\section*{Edge roughness from Gaussian-blurred photon noise in a tin-oxide resist}

\subsection*{Problem}

I consider a model tin-oxide resist film of thickness $t=20$~nm, exposed at the wavelength $\lambda=13.5$~nm to a pattern of lines and spaces. The lines run along $y$, the pitch is $p=32$~nm, and the incident dose is
\begin{equation}
D(x)=D_e\left[1+m\sin(qx)\right],\qquad q=\frac{2\pi}{p},
\end{equation}
with $D_e=200\ \mathrm{J\,m^{-2}}$ and contrast $m=0.9$. The film has an assumed absorption coefficient $\mu=0.02\ \mathrm{nm^{-1}}$. Electrons spread the effect of each absorbed photon over a Gaussian with standard deviation $s=2$~nm along each lateral axis. The nominal edge is at $x=0$.

I want:
\begin{enumerate}
\item[(a)] the areal density $n$ of absorbed photons at the edge;
\item[(b)] the standard deviation $\sigma$ of the edge position;
\item[(c)] the autocorrelation of the edge, with its value at a separation of 5~nm;
\item[(d)] the roughness spectrum, and the share of the variance at periods longer than 25~nm;
\item[(e)] the standard deviation of the edge position averaged over a segment of length $L=20$~nm;
\item[(f)] the blurs that minimise $\sigma$ and the zero-frequency spectrum at fixed dose, contrast and pitch.
\end{enumerate}

\subsection*{Premises and conventions}

I treat the absorption events as independent and Poisson distributed. Light travels straight down through the film without reflection, and I add up the events over the depth, so that the problem is two-dimensional. Every event contributes the same total signal, spread by the same normalised kernel
\begin{equation}
g(x,y)=G(x)\,G(y),\qquad G(u)=\frac{1}{\sqrt{2\pi}\,s}\,e^{-u^2/(2s^2)} .
\end{equation}
The kernel itself carries no noise. The developed edge is the contour on which the blurred event density equals a fixed threshold, and the threshold is set so that the mean contour lies at $x=0$. I keep the first order in the density fluctuation.

Roughness here means the displacement $\xi(y)$ of one edge, and $\sigma$ is its standard deviation. For the spectrum I use the two-sided convention with $f$ in cycles per length,
\begin{equation}
P(f)=\int_{-\infty}^{\infty}C(y)\,e^{-2\pi i f y}\,dy,\qquad
\sigma^2=C(0)=\int_{-\infty}^{\infty}P(f)\,df ,
\end{equation}
where $C(y)=\langle\xi(y_0)\,\xi(y_0+y)\rangle$. With $\xi$ in nm and $f$ in $\mathrm{nm^{-1}}$, $P$ has the unit $\mathrm{nm^3}$.

\subsection*{(a) Absorbed photons at the edge}

One photon carries
\begin{equation}
E=\frac{hc}{\lambda}=91.8\ \mathrm{eV}.
\end{equation}
The edge dose therefore brings in $D_e/E=13.6\ \mathrm{nm^{-2}}$. By the Beer--Lambert law the film absorbs the fraction $1-e^{-\mu t}=0.330$ of these photons, which gives
\begin{equation}
n=\frac{D_e\lambda}{hc}\left(1-e^{-\mu t}\right)=4.48\ \mathrm{nm^{-2}} .
\end{equation}
The same fraction applies at every $x$, so the mean event density is $n(x)=n\,[1+m\sin(qx)]$.

\subsection*{(b) Variance of the edge position}

First I need the mean of the blurred density $N(x,y)=\sum_i g(x-x_i,\,y-y_i)$. The Gaussian multiplies a sine of wavenumber $q$ by $e^{-q^2s^2/2}$ and leaves the constant term unchanged:
\begin{equation}
\bar N(x)=n\left[1+m\,e^{-q^2s^2/2}\sin(qx)\right].
\end{equation}
The threshold is thus $\bar N(0)=n$. I define the image log-slope after blur as
\begin{equation}
\mathrm{ILS}=\left.\frac{1}{\bar N}\frac{d\bar N}{dx}\right|_{x=0}=m\,q\,e^{-q^2s^2/2}
=0.164\ \mathrm{nm^{-1}} .
\end{equation}
Before blur the log-slope is $mq=0.177\ \mathrm{nm^{-1}}$.

Next comes the noise. I divide the plane into small cells. The counts in different cells are independent, and the variance of each count equals its mean $n(x')\,dx'\,dy'$. Each count enters $N$ with the weight $g$. For two points on the nominal edge, a distance $y$ apart, the covariance of $\delta N=N-\bar N$ is therefore
\begin{equation}
K(y)=\int_{-\infty}^{\infty} n(x')\,G(x')^2\,dx'\int_{-\infty}^{\infty} G(y')\,G(y'-y)\,dy' .
\end{equation}
In the first integral the sine part of $n(x')$ is odd and $G^2$ is even, so that part vanishes. What remains is
\begin{equation}
n\int_{-\infty}^{\infty}G(x')^2\,dx'=\frac{n}{2\sqrt{\pi}\,s}.
\end{equation}
For the second integral I complete the square, $y'^2+(y'-y)^2=2(y'-y/2)^2+y^2/2$, and find
\begin{equation}
\int_{-\infty}^{\infty}G(y')\,G(y'-y)\,dy'=\frac{1}{2\sqrt{\pi}\,s}\,e^{-y^2/(4s^2)} .
\end{equation}
The product is
\begin{equation}
K(y)=\frac{n}{4\pi s^2}\,e^{-y^2/(4s^2)} .
\end{equation}

To turn density noise into edge displacement I write the contour condition $\bar N(\xi)+\delta N(\xi,y)=n$ and expand it to first order:
\begin{equation}
\xi(y)=-\frac{\delta N(0,y)}{n\,\mathrm{ILS}} .
\end{equation}
A local excess of events moves this edge towards negative $x$, because the mean density rises with $x$. The sign drops out of the covariance, and dividing $K$ by $(n\,\mathrm{ILS})^2$ gives
\begin{equation}
C(y)=\sigma^2e^{-y^2/(4s^2)},\qquad
\sigma^2=\frac{1}{4\pi s^2\,n\,\mathrm{ILS}^2} .
\end{equation}
The units are $\mathrm{nm^{-2}}\cdot\mathrm{nm^{2}}\cdot\mathrm{nm^{2}}=\mathrm{nm^2}$, as a variance of position requires. With the numbers,
\begin{equation}
\sigma^2=\frac{1}{4\pi\,(2\ \mathrm{nm})^2\,(4.48\ \mathrm{nm^{-2}})\,(0.164\ \mathrm{nm^{-1}})^2}
=0.166\ \mathrm{nm^2},
\end{equation}
hence $\sigma=0.407$~nm and $3\sigma=1.22$~nm. Since $n$ is proportional to $D_e$, halving $\sigma$ at fixed blur and contrast takes four times the dose.

I check the expansion with its first dropped term, $\xi\,\partial_x\delta N$, which I compare with the retained term $n\,\mathrm{ILS}\,\xi$. The second derivative of $\bar N$ vanishes at $x=0$ and adds nothing at this order. The variance of the fluctuating slope is
\begin{equation}
\left\langle(\partial_x\delta N)^2\right\rangle
=n\int_{-\infty}^{\infty}\!\int_{-\infty}^{\infty}(\partial_xg)^2\,dx\,dy=\frac{n}{8\pi s^4},
\end{equation}
where the odd part of $n(x)$ has again dropped out. The ratio of the root-mean-square fluctuating slope to the mean slope is then
\begin{equation}
\frac{1}{n\,\mathrm{ILS}}\sqrt{\frac{n}{8\pi s^4}}=\frac{\sigma}{\sqrt2\,s}=0.144 .
\end{equation}

\subsection*{(c) Autocorrelation}

The normalised autocorrelation is $C(y)/\sigma^2=e^{-y^2/(4s^2)}$. It falls to $1/e$ at
\begin{equation}
y=2s=4\ \mathrm{nm}.
\end{equation}
This is twice the blur: two edge points share events through two kernels, and the variances of the two kernels add to $2s^2$. At a separation of 5~nm the correlation is $0.210$.

\subsection*{(d) Spectrum}

The Fourier transform of the Gaussian autocorrelation is
\begin{equation}
P(f)=2\sqrt{\pi}\,s\,\sigma^2\,e^{-(2\pi fs)^2}
=\frac{1}{2\sqrt{\pi}\,s\,n\,\mathrm{ILS}^2}\,e^{-(2\pi fs)^2} .
\end{equation}
At zero frequency this is $P(0)=1.18\ \mathrm{nm^3}$. The spectrum drops to $P(0)/e$ at $f=1/(2\pi s)=0.0796\ \mathrm{nm^{-1}}$, which is a period of 12.6~nm.

Periods longer than 25~nm correspond to $|f|<f_1$ with $f_1=0.0400\ \mathrm{nm^{-1}}$. At the limit itself $P(f_1)=0.913\ \mathrm{nm^3}$. The share of the variance inside the band is
\begin{equation}
\frac{1}{\sigma^2}\int_{-f_1}^{f_1}P(f)\,df=\operatorname{erf}(2\pi f_1s)=0.523 .
\end{equation}

\subsection*{(e) Edge position averaged over a segment}

The average of $\xi$ over a length $L$ has the variance
\begin{equation}
\sigma_L^2=\frac{1}{L^2}\int_0^L\!\!\int_0^L C(y-y')\,dy\,dy'
=\frac{2}{L^2}\int_0^L(L-y)\,C(y)\,dy .
\end{equation}
The two elementary integrals are $\int_0^Le^{-y^2/(4s^2)}dy=\sqrt{\pi}\,s\operatorname{erf}(L/2s)$ and $\int_0^Ly\,e^{-y^2/(4s^2)}dy=2s^2(1-e^{-L^2/(4s^2)})$. They give
\begin{equation}
\sigma_L^2=\sigma^2\left[\frac{2\sqrt{\pi}\,s}{L}\operatorname{erf}\!\left(\frac{L}{2s}\right)
-\frac{4s^2}{L^2}\left(1-e^{-L^2/(4s^2)}\right)\right].
\end{equation}
For $L=20$~nm the bracket is 0.314, so $\sigma_L=0.228$~nm. As $L/s$ grows without bound, the first term dominates and $\sigma_L^2$ approaches $P(0)/L$. The long-segment average thus depends on the noise through the zero-frequency spectrum.

\subsection*{(f) Blur that minimises the roughness}

The blur enters $\sigma^2$ twice: it averages over more events, and it lowers the log-slope. I insert $\mathrm{ILS}=mq\,e^{-q^2s^2/2}$ to see both effects together:
\begin{equation}
\sigma^2=\frac{e^{q^2s^2}}{4\pi n m^2q^2s^2},\qquad
P(0)=\frac{e^{q^2s^2}}{2\sqrt{\pi}\,n m^2q^2s} .
\end{equation}
The logarithmic derivatives with respect to $s$ are
\begin{equation}
\frac{d\ln\sigma^2}{ds}=2q^2s-\frac{2}{s},\qquad
\frac{d\ln P(0)}{ds}=2q^2s-\frac{1}{s} .
\end{equation}
Both increase with $s$, so each zero is a minimum:
\begin{align}
s_\sigma&=\frac1q=\frac{p}{2\pi}=5.09\ \mathrm{nm},\\
s_P&=\frac{1}{\sqrt2\,q}=\frac{p}{2\sqrt2\,\pi}=3.60\ \mathrm{nm} .
\end{align}
At $s_\sigma$ the standard deviation is $\sigma=\sqrt{e/(4\pi n)}/m=0.244$~nm, and the blurred contrast has fallen from $0.9$ to $m\,e^{-1/2}=0.546$.

The given blur of 2~nm lies below both minima. A small increase of $s$ at fixed dose, contrast and pitch therefore lowers $\sigma$ and $P(0)$ together. Between $s_P$ and $s_\sigma$ the two part ways: $\sigma$ still falls, while $P(0)$ rises. In that interval extra blur removes short-period roughness and adds to the variance of long-segment averages.

The blur $s$ is varied in the figure at the fixed dose $D_e=200\ \mathrm{J\,m^{-2}}$, contrast $m=0.9$ and pitch $p=32$~nm, and $\sigma$ and $P(0)$ are each divided by their own minimum. Between the two marked blurs the curve of $\sigma$ still falls while that of $P(0)$ already rises.

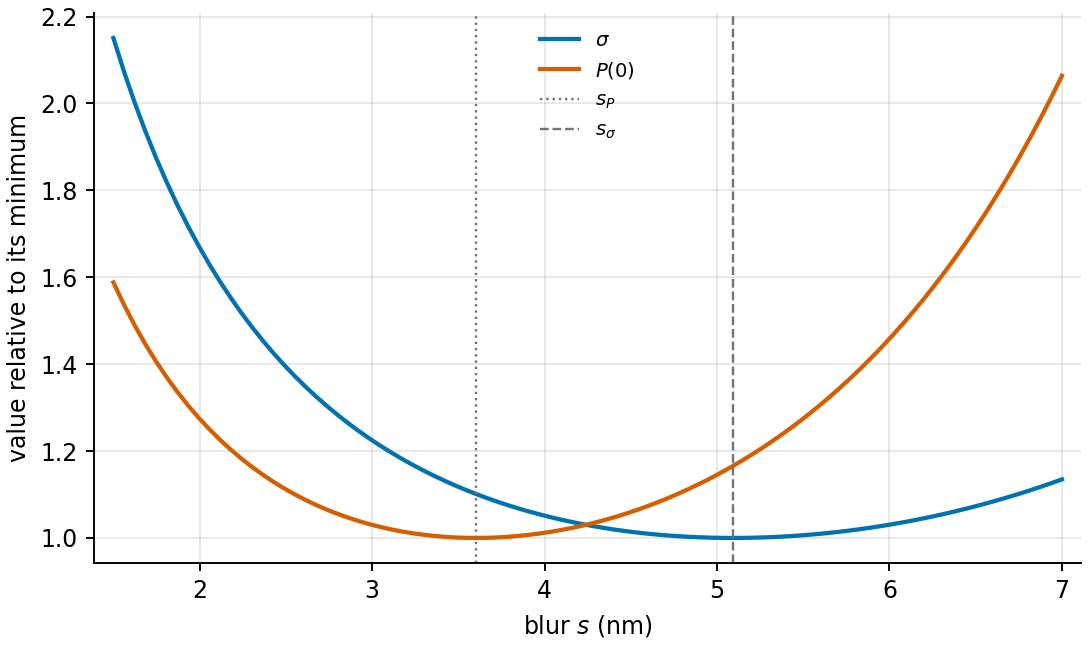

